\section*{Mean and variance of the smaller butterfly lobe in an 8T SRAM cell}

\subsection*{Question}

I am working on an 8T cell that is read through its own port, so I treat its storage core as seeing hold conditions only. The butterfly plot of the core has two lobes, one for each stored value. From cell to cell the two lobe margins scatter with the same mean $\mu$, the same standard deviation $\sigma$ and a correlation coefficient $\rho$. The cell has to hold either value, so I take the smaller of the two margins as the margin of the cell.

What are the mean and the variance of this smaller margin? I expected the choice of the worse lobe to add scatter, but a quick simulation gives a standard deviation below $\sigma$. And may I put the new mean and variance into a Gaussian to get the probability that a cell fails?

\subsection*{Answer}

Write $M_1$ and $M_2$ for the lobe margins and $M=\min(M_1,M_2)$ for the margin of the cell. If $M_1$ and $M_2$ are \emph{jointly} Gaussian, then
\begin{equation}
\mathrm{E}[M]=\mu-\sigma\sqrt{\frac{1-\rho}{\pi}},\qquad
\mathrm{Var}[M]=\sigma^2\left[1-\frac{1-\rho}{\pi}\right].
\label{main}
\end{equation}
Your simulation is right: for $\rho<1$ the variance is below $\sigma^2$. The scatter has not gone away, though. Part of it has turned into a shift of the mean, as shown below. The answer to your last question is no when $\rho<1$ and the failures are rare enough: a Gaussian with this mean and variance then predicts too few of them, as section 6 shows.

\subsubsection*{1. Premises for the cell}

The core consists of two cross-coupled inverters. Inverter 1 has input voltage $V_1$ and output voltage $V_2$; inverter 2 has input $V_2$ and output $V_1$. I use these premises:
\begin{itemize}
\item The write-access transistors are off and count as open circuits. The read port touches the core through one transistor gate, which draws no static current. The static transfer curves then depend on the four inverter transistors alone, both in standby and during a read.
\item The two inverters have the same nominal design. Exchanging them reflects the butterfly plot about the line $V_1=V_2$ and exchanges its lobes.
\item The margin of a lobe is the side of the largest square that fits into it. Lobe 1 belongs to the state with $V_1$ low, lobe 2 to the state with $V_2$ low.
\item The threshold magnitudes deviate from nominal by independent Gaussian amounts of mean zero. The standard deviation is $s_n$ for each pull-down transistor and $s_p$ for each pull-up transistor.
\item The margins are linear in these deviations over the whole range considered. The linear form is continued to negative values, and $M_i<0$ means that state $i$ is lost.
\end{itemize}

Let $\delta_{n1},\delta_{p1}$ be the deviations in inverter 1 and $\delta_{n2},\delta_{p2}$ those in inverter 2. With constant sensitivities $a,b,c,d\ge 0$, the linear model for lobe 1 is
\begin{equation}
M_1=\mu+a\,\delta_{n1}-b\,\delta_{p1}-c\,\delta_{n2}+d\,\delta_{p2}.
\label{m1}
\end{equation}
The signs are part of the model. Exchanging the inverters gives the other lobe without any new constant:
\begin{equation}
M_2=\mu+a\,\delta_{n2}-b\,\delta_{p2}-c\,\delta_{n1}+d\,\delta_{p1}.
\label{m2}
\end{equation}

Every linear combination of $M_1$ and $M_2$ is a constant plus a linear combination of independent Gaussian variables, and is therefore Gaussian. This is what ``jointly Gaussian'' means. It is a stronger statement than saying that each margin is Gaussian by itself, and the derivation needs it.

Both means equal $\mu$. Independence removes all cross terms between different deviations, so both variances equal
\begin{equation}
\sigma^2=(a^2+c^2)s_n^2+(b^2+d^2)s_p^2 .
\label{sig}
\end{equation}
In the covariance each deviation contributes the product of its two coefficients. The two pull-down transistors give $-ac\,s_n^2$ each and the two pull-up transistors $-bd\,s_p^2$ each, hence
\begin{equation}
\rho\,\sigma^2=-2ac\,s_n^2-2bd\,s_p^2 .
\label{rho}
\end{equation}
In this model $\rho\le 0$: a deviation that enlarges one lobe does not enlarge the other. Adding and subtracting \eqref{sig} and \eqref{rho} completes the squares:
\begin{equation}
\sigma^2(1\pm\rho)=(a\mp c)^2s_n^2+(b\mp d)^2s_p^2 .
\label{squares}
\end{equation}

Apart from \eqref{loss} and the remark after it, from here to the end of section 5 I use just the joint Gaussian distribution with parameters $\mu$, $\sigma$ and $\rho$, where $\sigma>0$ and $-1\le\rho\le 1$. The results obtained in this way do not depend on how the cell produces these parameters.

\subsubsection*{2. Split the margins into a centre and a half-difference}

Define
\begin{equation}
S=\frac{M_1+M_2}{2},\qquad D=\frac{M_1-M_2}{2}.
\end{equation}
Then $M_1=S+D$ and $M_2=S-D$. If $D\ge0$, the smaller margin is $S-D$; if $D<0$, it is $S+D$. Both cases are contained in
\begin{equation}
M=S-|D| .
\label{split}
\end{equation}

The means are $\mathrm{E}[S]=\mu$ and $\mathrm{E}[D]=0$. The variance of a sum or difference contains the two variances and plus or minus twice the covariance $\rho\sigma^2$. With the factor $1/4$ from the definitions,
\begin{equation}
\mathrm{Var}[S]=\frac{\sigma^2(1+\rho)}{2},\qquad
\mathrm{Var}[D]=\frac{\sigma^2(1-\rho)}{2}.
\label{vars}
\end{equation}
The covariance of $S$ and $D$ is
\begin{equation}
\mathrm{Cov}[S,D]=\frac{\mathrm{Var}[M_1]-\mathrm{Var}[M_2]}{4}=0,
\end{equation}
because the terms with $\mathrm{Cov}[M_1,M_2]$ cancel and the two variances are equal.

$S$ and $D$ are linear combinations of jointly Gaussian variables, so they are jointly Gaussian too. Jointly Gaussian variables with zero covariance are independent. Hence $S$ is independent of $D$, and also of $|D|$. At $\rho=\pm1$ one of the two is a constant, and independence holds trivially.

\subsubsection*{3. Mean and variance of the absolute half-difference}

Write $D=\tau Z$, where $Z$ is a standard Gaussian variable and $\tau^2=\sigma^2(1-\rho)/2$. The density of $Z$ is even, so the mean of $|Z|$ is twice the integral over the positive half-line:
\begin{equation}
\mathrm{E}|Z|=\frac{2}{\sqrt{2\pi}}\int_0^\infty z\,e^{-z^2/2}\,dz
=\frac{2}{\sqrt{2\pi}}\Big[-e^{-z^2/2}\Big]_0^\infty=\sqrt{\frac{2}{\pi}} .
\label{half}
\end{equation}
Since $|Z|^2=Z^2$ has mean 1, the variance of $|Z|$ is $1-2/\pi$. Multiplying by $\tau$ and $\tau^2$ gives
\begin{equation}
\mathrm{E}|D|=\sigma\sqrt{\frac{1-\rho}{\pi}},\qquad
\mathrm{Var}|D|=\frac{\sigma^2(1-\rho)}{2}\left(1-\frac{2}{\pi}\right).
\label{absd}
\end{equation}

\subsubsection*{4. Put the parts together}

The mean of \eqref{split} is $\mathrm{E}[S]-\mathrm{E}|D|$, which is the first formula in \eqref{main}. For the variance, independence of $S$ and $|D|$ lets the two variances add, in spite of the minus sign in \eqref{split}:
\begin{align}
\mathrm{Var}[M]&=\frac{\sigma^2(1+\rho)}{2}+\frac{\sigma^2(1-\rho)}{2}\left(1-\frac{2}{\pi}\right)\nonumber\\
&=\sigma^2-\frac{\sigma^2(1-\rho)}{\pi}.
\end{align}
This is the second formula in \eqref{main}, and the derivation of the result is complete.

Three values of $\rho$ show what the formulas do:
\begin{center}
\begin{tabular}{lll}
$\rho$ & $\mathrm{E}[M]$ & $\mathrm{Var}[M]$\\ \hline
$1$ & $\mu$ & $\sigma^2$\\
$0$ & $\mu-\sigma/\sqrt{\pi}$ & $\sigma^2(1-1/\pi)$\\
$-1$ & $\mu-\sigma\sqrt{2/\pi}$ & $\sigma^2(1-2/\pi)$
\end{tabular}
\end{center}
At $\rho=1$ the lobes are equal in every cell, and choosing the smaller one changes nothing. At $\rho=-1$ the centre $S$ is fixed at $\mu$, and whatever one lobe gains the other loses. Between these ends, a lower $\rho$ lowers both the mean and the variance.

For the cell model, \eqref{squares} turns the loss of mean margin into
\begin{equation}
\mu-\mathrm{E}[M]=\sqrt{\frac{(a+c)^2s_n^2+(b+d)^2s_p^2}{\pi}} .
\label{loss}
\end{equation}
The sensitivities of the two lobes to the same transistor add here, because they have opposite signs in \eqref{m1} and \eqref{m2}.

\subsubsection*{5. Where the missing variance went}

There is a second way to the variance, and it answers your puzzle. Let $x_i=M_i-\mu$, and let $L$ and $U$ be the smaller and the larger of $x_1$ and $x_2$. Sorting two numbers does not change the sum of their squares, so
\begin{equation}
L^2+U^2=x_1^2+x_2^2,\qquad \mathrm{E}[L^2]+\mathrm{E}[U^2]=2\sigma^2 .
\end{equation}
The joint distribution of $(x_1,x_2)$ is unchanged when both signs are reversed. Reversing both signs turns the larger value into minus the smaller one, so $U$ has the same distribution as $-L$. The two mean squares are therefore equal, and
\begin{equation}
\mathrm{E}\big[(M-\mu)^2\big]=\sigma^2\qquad\text{for every }\rho .
\label{second}
\end{equation}

The mean square deviation \emph{from the original mean} $\mu$ is thus the same for the smaller lobe as for a single lobe. The variance, however, is measured from the new mean. Subtracting the square of the shift gives
\begin{equation}
\mathrm{Var}[M]=\sigma^2-\big(\mu-\mathrm{E}[M]\big)^2,
\end{equation}
which agrees with \eqref{main}. The smaller standard deviation in your simulation is the counterpart of the lower mean and does not show that the cells have become more uniform.

The same relations can be read backwards. If $\mu$ is known and just the smaller margin of each cell has been recorded, \eqref{second} gives $\sigma$, and the shift of the mean then gives
\begin{equation}
\rho=1-\frac{\pi\,(\mu-\mathrm{E}[M])^2}{\sigma^2}.
\end{equation}

\subsubsection*{6. Why these two moments should not go into a Gaussian}

A cell fails if at least one state is lost, that is, if $M<0$. Let $\beta=\mu/\sigma>0$, and let $\Phi$ be the cumulative distribution function of a standard Gaussian variable. Each lobe is lost with probability $\Phi(-\beta)$. Adding the two probabilities counts the cells that lose both lobes twice, so the failure probability is
\begin{equation}
P_f=2\,\Phi(-\beta)-P(M_1<0,\,M_2<0).
\label{pf}
\end{equation}

If both margins are negative, their average $S$ is negative as well. $S$ is Gaussian with mean $\mu$ and the variance in \eqref{vars}. For $\rho>-1$ this bounds the subtracted term, and with it $P_f$:
\begin{equation}
2\,\Phi(-\beta)-\Phi\!\left(-\beta\sqrt{\frac{2}{1+\rho}}\right)\le P_f\le 2\,\Phi(-\beta).
\label{bounds}
\end{equation}
For $\rho=-1$ the average is fixed at $\mu>0$, so both lobes cannot be lost together and $P_f=2\,\Phi(-\beta)$. For every $\rho$ there is also the simple bound $P_f\ge\Phi(-\beta)$, since losing lobe 1 is enough for a failure.

Now replace the distribution of $M$ by a Gaussian with the mean and variance in \eqref{main}. With $\eta=\sqrt{(1-\rho)/\pi}$, it predicts the failure probability
\begin{equation}
P_G=\Phi(-\beta_G),\qquad \beta_G=\frac{\beta-\eta}{\sqrt{1-\eta^2}} .
\label{pg}
\end{equation}
The root is real and positive because $\eta^2\le 2/\pi<1$. The lower mean reduces the numerator, but the lower standard deviation reduces the denominator. For $\rho<1$ the second effect wins, $\beta_G>\beta$, when $\beta\,(1-\sqrt{1-\eta^2})>\eta$. Multiplying both sides by $1+\sqrt{1-\eta^2}$ and dividing by $\eta^2$ gives the condition
\begin{equation}
\beta>\beta_*=\frac{1+\sqrt{1-\eta^2}}{\eta} .
\label{bstar}
\end{equation}

Beyond $\beta_*$ the fitted Gaussian predicts fewer failures than a \emph{single} lobe produces, so it lies below the true $P_f$. The cause is the shape of the distribution. By \eqref{bounds} and the simple lower bound, $P_f$ stays between one and two times the single-lobe tail, which is set by $\sigma$. The fitted Gaussian has a tail set by the smaller standard deviation of $M$. Use \eqref{main} for the centre and spread of the cell margins, and \eqref{pf} with the single-lobe values $\mu$ and $\sigma$ for the failures.

\subsubsection*{7. Numerical illustration}

Take a model 8T core in hold, with all parameters assumed. The mean lobe margin is $\mu=100$ mV, and the threshold spreads are $s_n=30$ mV and $s_p=25$ mV. The sensitivities are $a=0.5$, $b=0.3$, $c=0.2$ and $d=0.1$.

Equations \eqref{sig} and \eqref{rho} give a single-lobe spread $\sigma=18.0$ mV and a correlation $\rho=-0.672$. The loss of mean margin from \eqref{loss} is 13.1 mV. The margin of the cell therefore has
\begin{equation}
\mathrm{E}[M]=86.9\ \text{mV},\qquad
\sqrt{\mathrm{Var}[M]}=12.3\ \text{mV}.
\end{equation}

For the failures, $\beta=5.56$, which exceeds $\beta_*=2.31$ from \eqref{bstar}. The fitted Gaussian must then give too few failures. To the figures printed, both bounds in \eqref{bounds} give $-\log_{10}P_f=7.57$, whereas \eqref{pg} gives $-\log_{10}P_G=12.1$. In this model cell the fitted Gaussian underestimates the failure probability by 4.5 decades, although its mean and variance are those of the true distribution.

The curve of the fitted Gaussian crosses that of a single lobe at $\mu=41.5$ mV and then falls ever further below it as the mean lobe margin grows. The failure probabilities are plotted against $\mu$ with $\sigma=18.0$ mV and $\rho=-0.672$ held fixed. The true $P_f$ lies between the single-lobe curve and its double, which stay close together on the logarithmic scale.

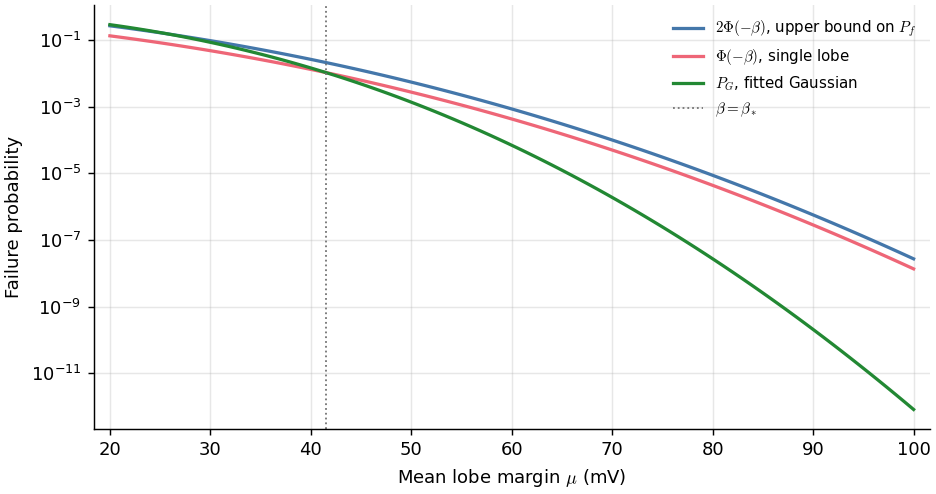

